Question: Recovering a scattering law from the exit widths of an As beam in Si

I have two results for 100 keV As ions crossing 5 nm of Si. They are made for this exercise and rounded as the output of a trajectory calculation would be:

angular half-width: φ½ = 0.0300 ± 0.0001 rad
lateral half-width: r½ = 0.0720 ± 0.0002 nm

Both are taken at the exit plane for a beam that enters at one point along the surface normal. A half-width is the radius at which the density, per solid angle or per area, has dropped to half its central value. The ± values are standard errors and include rounding. The two widths come from separate sets of trajectories, so their errors are independent. The thickness is exact.

The calculation treats Si as a random medium, holds the ion energy fixed, and uses small deflections with a power-law cross section. I don't know its two parameters:

m, the exponent, with 0 < m < 1
λ, the mean path between single deflections larger than θ₀ = 0.1 rad

Can I get both from two widths, and with what errors?

Answer:

Yes. The ratio of the widths gives m, and the angular width then gives λ.

1. The model

Let θ be the laboratory deflection in one collision. With N target atoms per volume, the probability per path length of a deflection in dθ is

N dσ = (2m/λ) (θ/θ₀)^(−2m) dθ/θ.

Integrated from θ₀ to infinity, as the small-angle treatment allows, this gives 1/λ, which matches your definition of λ.

Small deflections add as two-dimensional vectors. A deflection θ at depth z adds θ to the exit direction and (x − z)θ to the lateral position at depth x. The collisions are independent and their azimuths are random, so the Fourier transforms of the two exit densities are

angle: A(k) = exp{ −x ∫ N dσ [1 − J₀(kθ)] }
position: P(k) = exp{ −∫₀ˣ dz ∫ N dσ [1 − J₀(k(x − z)θ)] }.

The integral over θ converges for 0 < m < 1:

∫ N dσ [1 − J₀(kθ)] = (G/λ)(kθ₀)^(2m), with G = Γ(1 − m) / [4^m Γ(1 + m)].

Define an angular scale s by s^(2m) = (xG/λ) θ₀^(2m). Then

A(k) = exp[ −(ks)^(2m) ].

In P(k) the lever arm x − z enters to the power 2m. Since

∫₀ˣ (x − z)^(2m) dz = x^(1+2m)/(1 + 2m),

we get

P(k) = exp[ −(kxs)^(2m)/(1 + 2m) ].

This is A(k) with s replaced by xs(1 + 2m)^(−1/(2m)). The two distributions therefore have the same shape, and

r½ = x φ½ (1 + 2m)^(−1/(2m)).

2. The exponent

λ has dropped out of the ratio

q = r½/(xφ½) = (1 + 2m)^(−1/(2m)).

Your data give q = 0.4800.

To see that one m belongs to this q, write −ln q = ln(1 + 2m)/(2m). The right side is the average of 1/(1 + t) over t from 0 to 2m, so it falls as m grows, and q rises. The limits are 1/e = 0.3679 for m → 0 and 1/√3 = 0.5774 for m → 1. Your q lies between them. At m = 1/2 the ratio would be 1/2; yours is smaller, so m is below 1/2. Solving numerically gives

m = 0.402.

3. The mean path

Now we need the half-width of the common shape in units of s. Call it w, so that φ½ = ws. Inverting the transform, the density at angle φ is

(1/2π) ∫₀^∞ k J₀(kφ) exp[ −(ks)^(2m) ] dk.

Setting it to half its central value gives the equation for w:

∫₀^∞ k [J₀(kw) − ½] exp(−k^(2m)) dk = 0.

For 0 < m < 1 the function exp(−k^(2m)) is a mixture of Gaussians in k. The density is then a mixture of Gaussians too, falls steadily with angle, and leaves one positive root. For your m it is w = 0.4814, so s = φ½/w = 0.0623 rad.

Solving the definition of s for λ,

λ = xG (wθ₀/φ½)^(2m) = 7.1 nm.

As a check on m and s, I put them into P(k) and inverted it numerically. The density at your r½, divided by the central density, comes out as 0.5000.

4. Errors in m

Differentiate ln q with respect to m:

S = d ln q/dm = ln(1 + 2m)/(2m²) − 1/[m(1 + 2m)] = 0.447.

Since x is exact, δ ln q = δr½/r½ − δφ½/φ½, and to first order

δm = (δr½/r½ − δφ½/φ½)/S.

For independent errors the variances add:

σ(m) = (1/S) √[ (σr/r½)² + (σφ/φ½)² ] = 0.010.

The value m = 1/2 is more than three standard errors away.

5. Errors in λ

λ depends on φ½ directly, and on both data through m. Because w also changes with m, we need its derivative. Differentiating the equation for w gives

dw/dm = −a/b,
a = 2 ∫₀^∞ k^(1+2m) ln k [J₀(kw) − ½] exp(−k^(2m)) dk,
b = ∫₀^∞ k² J₁(kw) exp(−k^(2m)) dk,

which is 2.97 here. The derivative of ln λ with respect to m at fixed φ½ is then

D = −ψ(1 − m) − ψ(1 + m) − ln 4 + 2 ln(wθ₀/φ½) + (2m/w) dw/dm = 6.12,

where ψ is the digamma function. Inserting δm from section 4,

δλ/λ = (D/S) δr½/r½ − (2m + D/S) δφ½/φ½.

The coefficients are 13.7 for the lateral width and −14.5 for the angular width. Adding the two contributions in quadrature gives a relative error of 6.2 %, more than five times that of either width.

6. Where the strength is well determined

The large error in λ depends on the choice of θ₀. For another threshold θ, the same power law gives

λ(θ) = λ (θ/θ₀)^(2m).

Its logarithmic derivative with respect to m is D + 2 ln(θ/θ₀), which vanishes at

θ* = θ₀ exp(−D/2) = 0.0047 rad.

With the threshold held at this value, the error in m drops out to first order. What remains is the direct dependence on φ½:

σ(λ*)/λ* = 2m σφ/φ½.

This gives λ* = 0.603 ± 0.002 nm for deflections larger than θ*.

The relative standard error of λ(θ) is plotted against the threshold θ, to first order, with the thickness, both widths and their errors held at your values. It is smallest close to θ* and grows towards both sides, reaching 6.2 % at θ₀.

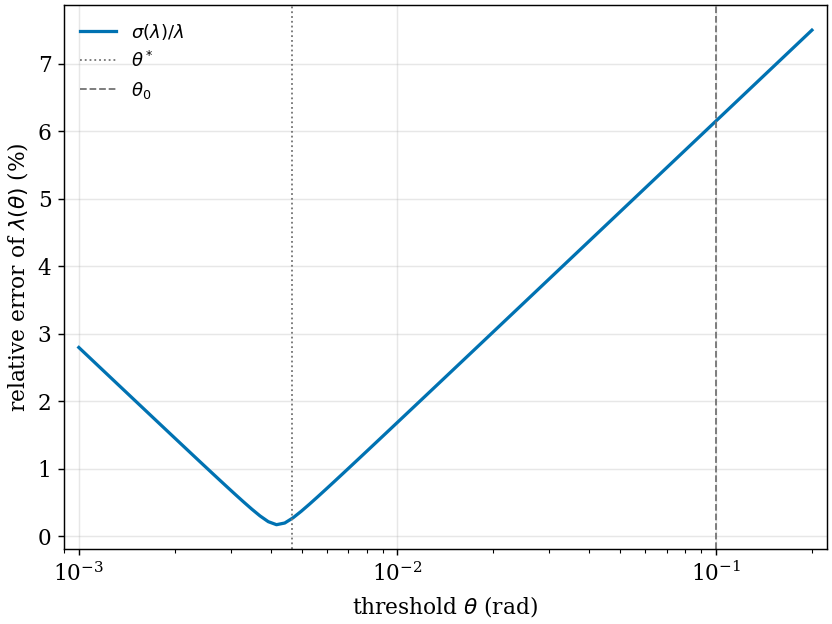

Result for your data, within the stated model and with errors to first order:

m = 0.402 ± 0.010
λ = 7.1 ± 0.4 nm for deflections above 0.1 rad

The errors of m and λ are correlated, because both contain the same two data errors. To carry them into a further calculation, use the expressions for δm and δλ/λ with common values of δr½ and δφ½.